Dear colleague,

For your arsenic-doped SiGe grown from germane and silane, let x be the number of Ge atoms divided by the number of Ge and Si atoms; arsenic is not counted. Let x₀ be its value without arsenic. I take a model in which germane needs m free sites to adsorb and silane needs n. Free sites are distributed at random, and each adsorbed molecule delivers its one Ge or Si atom to the film. Temperature, gas composition, rate constants and the other coverages stay fixed. Arsenic blocks a fraction q of the sites that would otherwise be free, with 0 < q < 1.

WRONG ATTEMPT (its answer is false)
Blocking multiplies the germane rate by (1−q)^m and the silane rate by (1−q)^n. Germanium therefore gains on silicon by the factor

f = (1−q)^(m−n).

The germanium content changes by the same factor:

x = x₀ f.

With x₀ = 0.25, an assumed q = 0.2 and assumed site numbers m = 1, n = 2, this gives x = 0.312.

THE SYMPTOM
Keep q, m and n, but start from x₀ = 0.9. The formula now returns x = 1.12. More than all of the Ge and Si atoms would be germanium.

THE FAULTY LINE
It is x = x₀ f. The factor f belongs to the ratio of Ge to Si, which is x/(1−x). The content x has the germanium rate in its denominator as well, so it does not scale with f.

THE MENDED DERIVATION
Let s be the free-site fraction without arsenic. With arsenic it is s(1−q), and the two incorporation rates are

r(Ge) = a [s(1−q)]^m,
r(Si) = b [s(1−q)]^n,

where a and b contain the rate constants and gas pressures. Dividing the rates, and dividing again by the same ratio at q = 0, removes a, b and s:

[x/(1−x)] / [x₀/(1−x₀)] = (1−q)^(m−n) = f.

Solving for x gives

x = x₀ f / (1 − x₀ + x₀ f).

For x₀ between 0 and 1 this stays between 0 and 1, because f is positive. To first order in q the shift is x − x₀ = (n−m) q x₀(1−x₀); the wrong formula loses the factor 1−x₀.

The wrong line crosses x = 1 already at x₀ = 0.8, whereas the correct curve reaches 1 only at x₀ = 1. Both show the content with arsenic against the content x₀ without it, with q = 0.2, m = 1 and n = 2 held fixed. Near x₀ = 0 the two nearly coincide, so a film poor in germanium hardly reveals the slip.

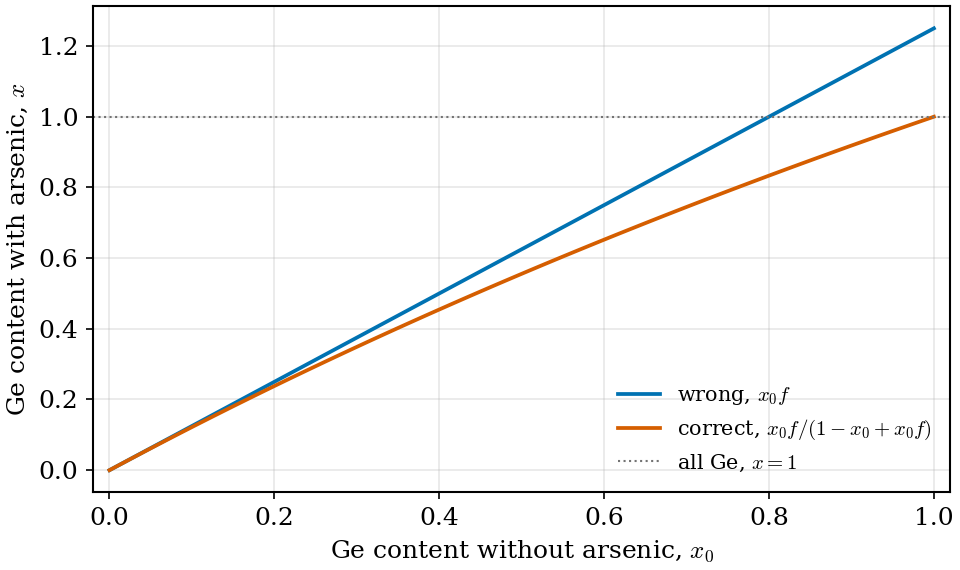

THE SIZE OF THE ERROR
Subtracting the correct content from the wrong one gives

error in x = x₀² f (f−1) / (1 − x₀ + x₀ f).

In your null test the site requirements are equal; I assume m = n = 2. Then f = 1, and the error is zero. Both formulas return x = x₀ = 0.25, so this test cannot expose the slip. Blocking still acts: at q = 0.2 the combined Ge and Si incorporation rate falls to 0.640 of its undoped value, while x stays put.

The unequal case m = 1, n = 2 does separate the formulas. At the same x₀ and q the correct content is 0.294, against the wrong 0.312: an error of 0.0184 in x. These numbers belong to the model with its assumed q and site numbers.